The centred-focus assumption in the skewed edge-error tail

Let the edge error of a printed feature be X = aF² + Y. Here F is the focus measured from the setting at which the edge position is stationary, a is the curvature of the edge position through focus, and Y collects the errors that do not depend on focus. F and Y are independent Gaussian variables with standard deviations f and s > 0, and both have mean zero. The z-sigma quantile q_z is defined by P(X ≤ q_z) = Φ(z), where Φ is the standard normal distribution function and φ its density. With

V = s² + 2a²f⁴ and k = 8a³f⁶/V^(3/2),

the quantile to first order in the skewness k is

q_z = af² + √V [z + k(z² − 1)/6].

The assumption examined here is that F has mean zero, so that the exposures are centred on the stationary focus. It is replaced by a fixed offset m, while the Gaussian form and the independence are kept.

Where the assumption enters

Write F = m + G, where G is Gaussian with mean zero and standard deviation f. The focus term becomes

aF² = am² + 2amG + aG².

For m = 0 the last term alone remains, and its cumulants af², 2a²f⁴ and 8a³f⁶ are those used in the formula above. An offset adds a constant am² and a linear term. The linear term carries focus variation into the edge error with slope 2am, and its square is correlated with G², which adds to the third cumulant. Mean, variance and skewness therefore all change.

Cumulants with an offset

Completing the square in the Gaussian average gives, for 1 − 2af²t > 0,

E[exp(taF²)] = (1 − 2af²t)^(−1/2) exp[am²t/(1 − 2af²t)].

Adding the contribution of Y, the cumulant generating function of X is

K(t) = −½ ln(1 − 2af²t) + am²t/(1 − 2af²t) + ½s²t².

Its power series in t gives the cumulants

κ₁ = a(f² + m²)
κ₂ = s² + 2a²f⁴ + 4a²m²f²
κ₃ = 8a³f⁶ + 24a³m²f⁴

and, for every n ≥ 3,

κₙ = 2^(n−1) (n − 1)! aⁿ f^(2n) (1 + n m²/f²).

The cumulant of order n ≥ 3 is thus proportional to aⁿ. This fixes the order of each term in an expansion in the curvature.

From cumulants to the quantile

The distribution function of X is the average of Φ((x − aF²)/s) over F. The derivatives of Φ are bounded and all moments of F are finite, so this average can be expanded in powers of a with a remainder of order a⁴ after the cubic term.

For the standardised variable W = (X − κ₁)/√κ₂, the logarithm of the characteristic function is

−t²/2 + (κ₃/κ₂^(3/2)) (it)³/6 + O(a⁴).

Fourier inversion gives

P(W ≤ w) = Φ(w) − (κ₃/κ₂^(3/2)) (w² − 1)φ(w)/6 + O(a⁴).

Setting this equal to Φ(z) with w = z + δ yields δ = (κ₃/κ₂^(3/2)) (z² − 1)/6 + O(a⁴). Hence

q_z(m) = κ₁ + z√κ₂ + (z² − 1)κ₃/(6κ₂) + O(a⁴).

At m = 0 this is the original formula, which is therefore correct through third order in a.

The first correction

Subtract q_z(0) from q_z(m), keeping terms through a³. The three contributions are:

• from the mean: am²
• from the variance: z · 4a²m²f²/(2s) = 2z a²m²f²/s
• from the third cumulant: (z² − 1) · 24a³m²f⁴/(6s²) = 4(z² − 1)a³m²f⁴/s²

Replacing √V by s in the last two changes the result at order a⁴ or higher. With the dimensionless curvature ρ = af²/s, the correction is

Δq_z = am² [1 + 2zρ + 4(z² − 1)ρ²] + O(a⁴).

No odd power of m occurs, because replacing G by −G turns the offset m into −m without changing the distribution of F². Defocus in either direction moves the quantile equally.

Size for a semi-isolated gate

Consider a model of a semi-isolated gate with scattering bars, represented by an assumed curvature a = 0.0002 nm⁻¹. The assumed standard deviations are f = 20 nm for focus and s = 1.5 nm for the remaining edge error, and the assumed focus offset is m = 15 nm. Positive X denotes an edge displaced outward. For z = 3 the parameter is ρ = 0.0533, and 2zρ = 0.320 is below 1, which is the sense in which the curvature is weak here.

Without the offset, the formula gives a skewness k = 0.00120 and a quantile q_z = 4.60 nm. The part of this quantile due to skewness, √V k(z² − 1)/6, is 0.00241 nm.

The offset then adds:

Contribution | Shift of the upper quantile (nm)
Mean | 0.0450
Variance | 0.0144
Third cumulant | 0.00410
Sum | 0.0635

The sum is 1.38 per cent of the centred quantile, but 26.3 times the skewness term that the centred formula was built to include. Equating the correction to that skewness term gives the offset at which the two are equal:

m* = {√V k(z² − 1)/(6a[1 + 2zρ + 4(z² − 1)ρ²])}^(1/2) = 2.92 nm.

In this model, a focus offset larger than m* changes the upper quantile by more than the entire skewness term does.

The shift Δq_z of the upper quantile, to third order in a, is plotted against the focus offset m on logarithmic axes, with a = 0.0002 nm⁻¹, f = 20 nm, s = 1.5 nm and z = 3 held fixed. It grows as m² and crosses the constant skewness term of the centred formula at m* = 2.92 nm. At the assumed offset of 15 nm it is already 26.3 times that term.

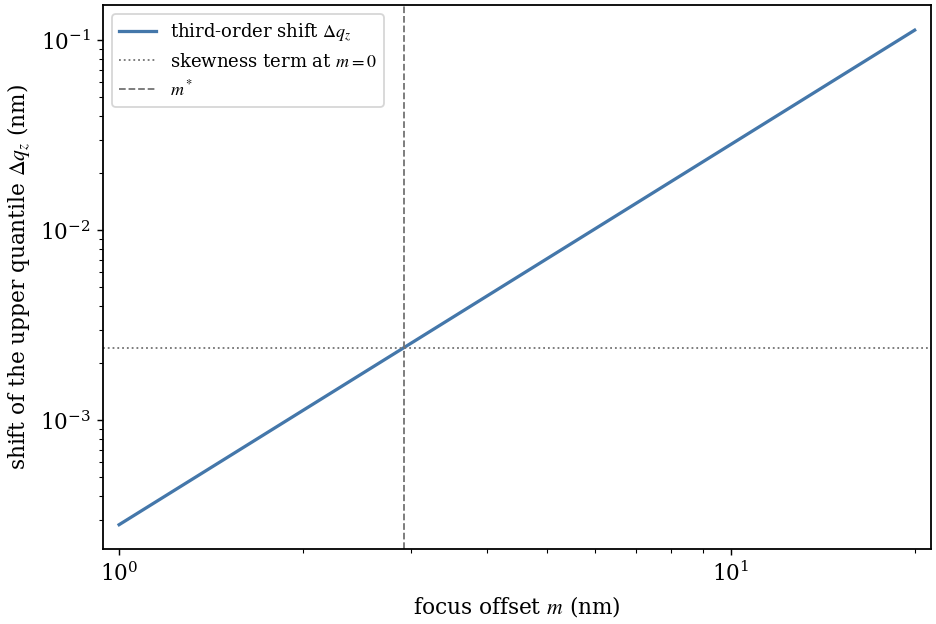

The truncated series can be compared with the full model by solving

∫ φ(g) ½ erfc{[x − a(m + fg)²]/(s√2)} dg = ½ erfc(z/√2)

for x, with g running over all real values, once with the offset and once with m = 0. The difference of the two roots is 0.0645 nm. The third-order correction differs from it by 1.5 per cent.

Consequences for the margin

The lower quantile follows by replacing z with −z. It moves by 0.0347 nm, in the same direction as the upper one but by less. The interval between the two quantiles therefore widens by

Δq_z − Δq_(−z) = 4z a²m²f²/s = 0.0288 nm

to third order in a.

A constant shift of the nominal edge by −am² cancels the contribution of the mean. It leaves the variance and third-cumulant contributions, which together amount to 0.0185 nm at the upper quantile. A constant shift of −Δq_z cancels all three contributions at the upper quantile, but any constant shift moves both quantiles equally and so leaves the widening of the interval between them. Recentring the focus to m = 0 removes both the shift and the widening.